## Appendix: Inferring the index and true height of a metal plug from a false step

### Model and data

An array of opaque metal plugs lies in a thick transparent dielectric of real index $n_d>1$. The metal is a model stand-in for tungsten, with unknown index $N=n+ik$, where $n,k>0$ and $n^2+k^2>1$. Each region is taken to reflect as a smooth, bare, nonmagnetic half-space. A plane wave of wavelength $\lambda$ = 532 nm arrives at normal incidence from air of index 1.

An interferometer converts the phase difference between plug and dielectric into an apparent step $s$, as though both were one material. The true step is $h$; both are measured from the dielectric surface and counted positive out of the sample. The following readings are made up for the exercise, with independent standard errors and no error in $\lambda$.

| Reading | Value | Standard error |
|---|---|---|
| Apparent step $s_1$, site 1 | −20.0 nm | $\sigma_s$ = 0.3 nm |
| Stylus step $h_1$, site 1 | −8.0 nm | $\sigma_h$ = 0.4 nm |
| Apparent step $s_2$, site 2 | −9.5 nm | $\sigma_s$ = 0.3 nm |
| Plug reflectance $R$ | 0.490 | $\sigma_R$ = 0.005 |

The unknowns are $n$, $k$ and the true step $h_2$ at site 2, which has the same metal.

### Forward problem

With $z$ pointing out of the sample and $q=2\pi/\lambda$, the incident field is $e^{-iqz-i\omega t}$. Continuity of the tangential fields at $z=h$ gives the reflected field $-\rho\,e^{-2iqh}e^{iqz-i\omega t}$, where

$$\rho=\frac{N-1}{N+1}=\frac{n^2+k^2-1+2ik}{(n+1)^2+k^2}=\sqrt R\,e^{i\varphi}.\tag{1}$$

For the dielectric, at $z=0$, the corresponding $\rho$ is real and positive. The phase difference is therefore $\varphi-2qh$, which the instrument reads as $-2qs$. Taking the fringe order as zero,

$$s=h-\delta,\qquad \delta=\frac{\lambda\varphi}{4\pi}=\frac{\lambda}{4\pi}\arctan\frac{2k}{n^2+k^2-1}.\tag{2}$$

A level plug thus appears lower by $\delta$, independently of $n_d$.

### Inversion

Site 1 gives $\delta=h_1-s_1$ = 12.0 nm, so $\varphi$ = 0.283 rad. Solving (1) for the index gives $N=(1+\rho)/(1-\rho)$, or

$$n=\frac{1-R}{D},\qquad k=\frac{2\sqrt R\sin\varphi}{D},\qquad D=1+R-2\sqrt R\cos\varphi.$$

At site 2, equation (2) gives $h_2=s_2+h_1-s_1$.

### Propagation of errors

Since $dN=2\,d\rho/(1-\rho)^2$ and $N^2-1=4\rho/(1-\rho)^2$,

$$dN=\frac{N^2-1}{2}\,(du+i\,d\varphi),\qquad u=\ln\sqrt R.$$

Writing $(N^2-1)/2=A+iB$, with $A=(n^2-k^2-1)/2$ and $B=nk$,

$$dn=A\,du-B\,d\varphi,\qquad dk=B\,du+A\,d\varphi.$$

The errors of $u$ and $\varphi$ are independent, with

$$\sigma_u=\frac{\sigma_R}{2R},\qquad \sigma_\varphi=\frac{4\pi}{\lambda}\sqrt{\sigma_s^2+\sigma_h^2}.$$

To first order in the errors,

$$\sigma_n^2=A^2\sigma_u^2+B^2\sigma_\varphi^2,\qquad \sigma_k^2=B^2\sigma_u^2+A^2\sigma_\varphi^2,$$

$$\operatorname{cov}(n,k)=AB\,(\sigma_u^2-\sigma_\varphi^2).$$

The step $h_2$ is linear in three independent readings, so its variance is $2\sigma_s^2+\sigma_h^2$.

### Results

The model metal has $n$ = 3.50 ± 0.11 and $k$ = 2.68 ± 0.05, with correlation coefficient -0.36. The step readings supply most of the variance of $n$ (99%), whereas the reflectance supplies most of that of $k$ (80%).

Inverting (1) gives $n$ and $k$ as functions of the offset $\delta$, plotted here with $R$ = 0.490 and $\lambda$ = 532 nm held fixed. At the value from site 1, $\delta$ = 12.0 nm, $n$ falls by 0.22 per nanometre, while $k$ is near its maximum and rises by only 0.047 per nanometre. An error in the step readings therefore shifts $n$ much more than $k$.

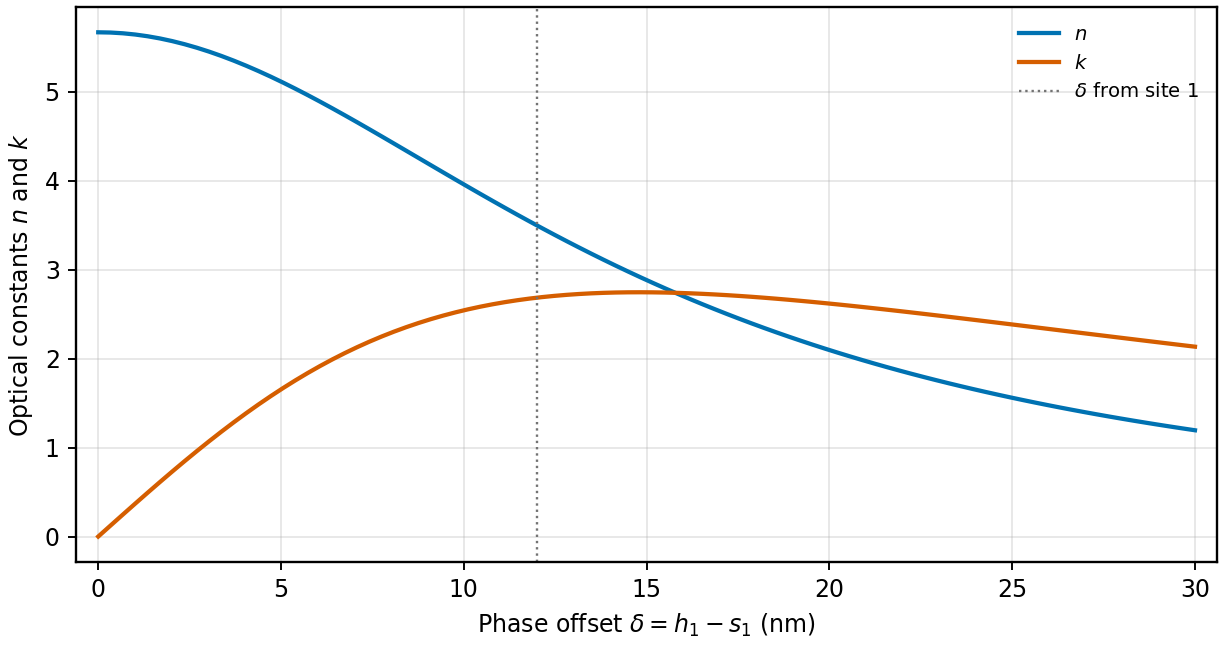

At site 2 the true step is $h_2$ = 2.5 ± 0.6 nm. This plug appears recessed, yet it protrudes by 4.3 standard errors.